Put three electrons into three different orbitals and let the total spin be ½. Two independent doublet functions exist for each spin projection: in one, the electrons in orbitals 1 and 2 form a singlet; in the other, a triplet. Within this configuration their energies are $E_0+\Delta$ and $E_0-\Delta$, and a coupling $g$ mixes them, giving levels at $E_0\pm R$ with $R=\sqrt{\Delta^2+g^2}$. The arrows build $R$ from exchange integrals $K_{ij}$, with values chosen for illustration in a common unit $K_0$.

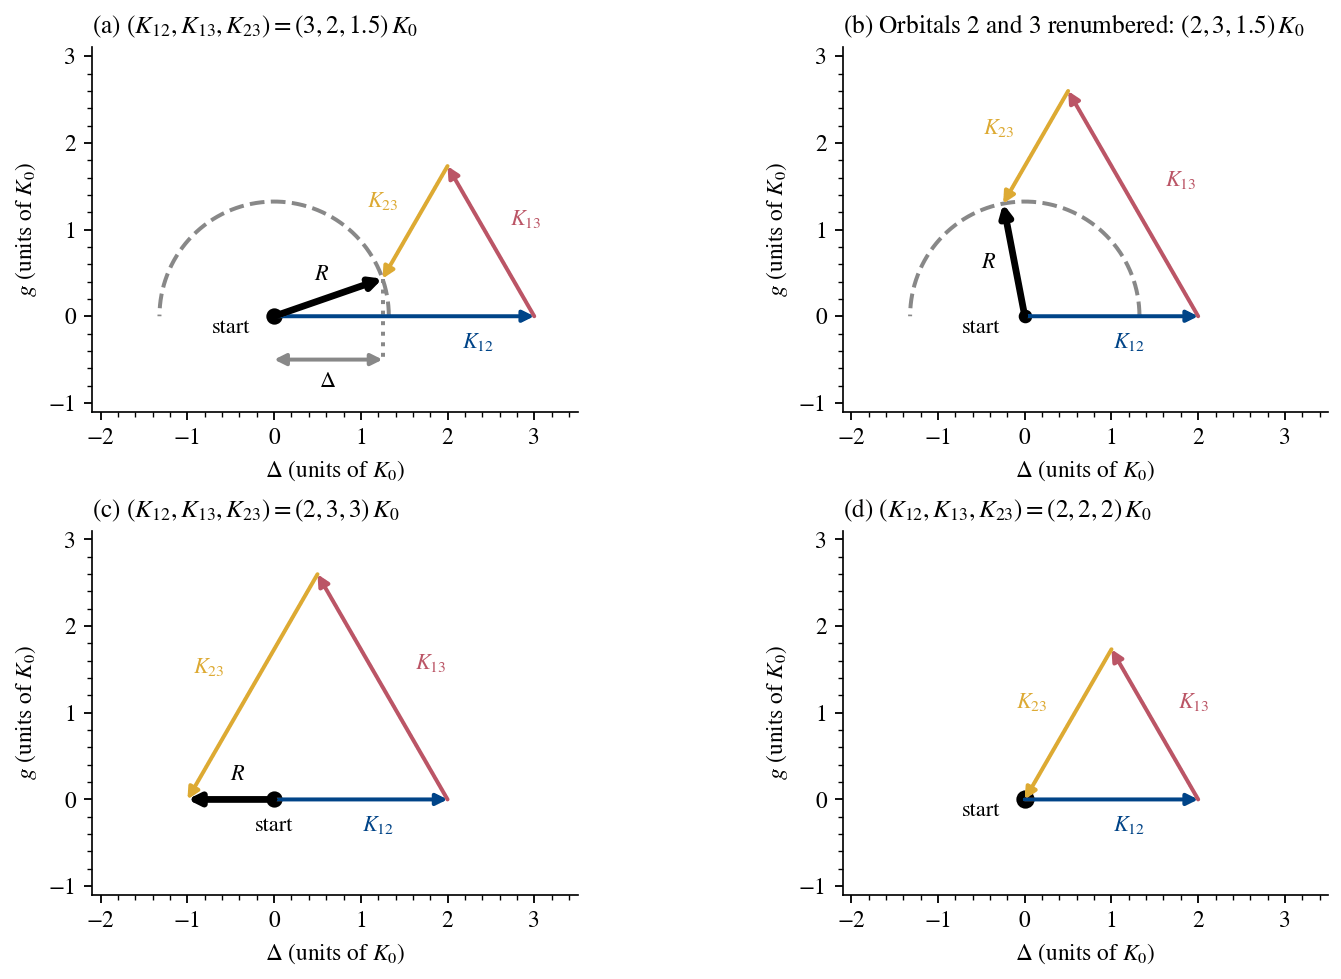

1. **Each colour keeps its direction.** Only the lengths change between panels. Successive arrows turn by 120°, because $\Delta=K_{12}-\tfrac12(K_{13}+K_{23})$ and $g=\tfrac{\sqrt3}{2}(K_{13}-K_{23})$ are the components of such a sum.

2. **From (a) to (b), the black arrow swings but its tip stays on the same dashed arc.** Renumbering orbitals cannot change the energies when both doublets are kept. Read the radius where the arc meets the horizontal axis; twice that is the level splitting.

3. **Its horizontal shadow does change, even in sign.** Keep only the singlet-pair function and the energy is $E_0+\Delta$. Between (a) and (b) it falls by about $1.5\,K_0$, merely because a different pair of orbitals now carries the numbers 1 and 2.

4. **In (c), the black arrow lies flat.** The red and yellow arrows are equally long, so their vertical parts cancel and $g=0$. The singlet and triplet pair functions no longer mix. The arrow's direction tells you which of them is lower.

5. **In (d), there is no black arrow.** Three equal exchange integrals close the triangle, so the doublets are degenerate, however large the common value.

6. **Now compare (a) with (c).** The coloured path is longer in (c), yet the black arrow is shorter. Lengthening all three coloured arrows equally adds only a closed triangle. The doublet splitting therefore responds to differences among the exchange integrals, not to their shared size.